# Where two small errors trade places

Hydrogen trapped in silicon can collect in a flat, round crack of radius $a$ and push its faces apart. Above a critical pressure $p_c$, growth of the crack releases enough elastic energy to pay for the new surface. For an ideal crack deep inside an elastic solid, $p_c \propto 1/\sqrt{a}$. Real cracks have imperfect edges, and a wafer has a surface. The chart shows estimates of how much each such complication matters, in percent of $p_c$.

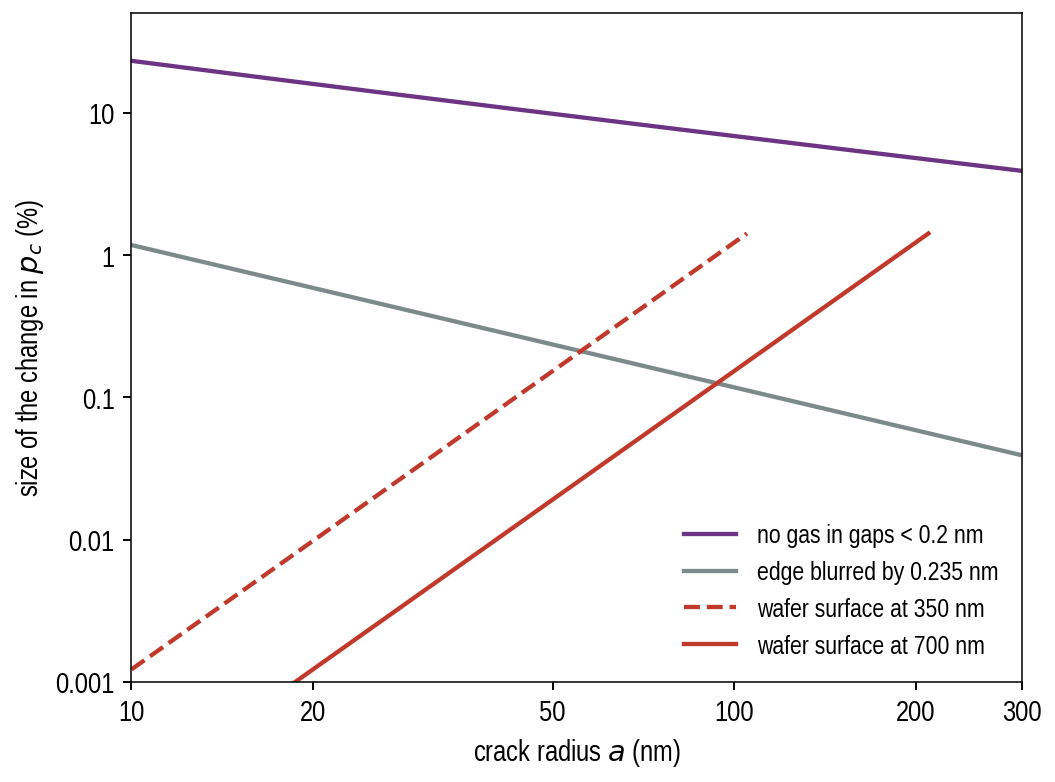

## Reading exponents with a finger

Both axes are logarithmic, so a power law is a straight line and its steepness is the exponent. Follow my finger along the grey line from 10 nm to 100 nm. One decade to the right, one decade down: this effect goes as $1/a$. It comes from not knowing exactly where the crack ends. A fixed blur, here one bond length, is a smaller fraction of a larger radius.

Now the dashed red line, over the same stretch. Count the decades it climbs. There are three, so this effect goes as $a^3$. The crack's stress fades with distance $r$ as $(a/r)^3$, and the wafer surface, at depth $h$, feels what is left. Its response makes the crack easier to open and lowers $p_c$ by a fraction proportional to $(a/h)^3$.

That also explains the gap between the two red lines. Only the ratio $a/h$ counts, so doubling the depth slides the line to the right by a factor of two. Check it at their upper ends. I stop both lines there because the cubic rule needs a crack much smaller than its depth.

## What happens to the crossing?

Left of a red–grey crossing, the blurred edge is the larger of these two effects; right of it, the wafer surface is. Read off the two crossing radii and divide the larger by the smaller.

You should get about 1.7. The red line moved by a factor of two, but its meeting point with grey moved less, because grey runs downhill and the rising red line meets it sooner. Set the two laws equal:

$$\frac{1}{a}\propto\frac{a^3}{h^3}\quad\Rightarrow\quad a^4\propto h^3\quad\Rightarrow\quad a_\times\propto h^{3/4}$$

Here $a_\times$ is the crossing radius, and $2^{3/4}\approx1.68$. The exponent three quarters belongs to neither line alone. It comes from their competition.

The attraction between the faces near the edge may really blur it over something more like 1 nm. That would lift the whole grey line about fourfold and push both crossings to the right by $4^{1/4}\approx1.4$. Their ratio would stay the same.

**Your turn.** A third crack lies 1400 nm deep, and the edge blur is the one drawn. At what radius does the surface begin to outweigh the blur? Take your reading from the solid red line and use the law before I go on.

Another doubling of depth means another factor of 1.68, which brings you to roughly 160 nm. That is only about a ninth of the depth, so the cubic rule is still on safe ground.

Now go up from 160 nm on the bottom axis, past the grey line, to the purple one. It stands for gas molecules that cannot squeeze into the narrowest part of the rim, assumed here to be wherever the gap is below 0.2 nm. This raises $p_c$, and at your radius it is some seventy times larger than either of the two effects you have just balanced. It also fades slowly: from 50 nm to 200 nm, four times the radius, it only halves. The extra cost of growth is proportional to the gas pressure, and the pressure needed falls only as $1/\sqrt a$.

So a crossing tells you which of two effects is larger, not whether either is large. For that third crack, the blur and the surface together amount to less than 0.2 % of $p_c$, while the empty rim alone shifts it by about 5 %.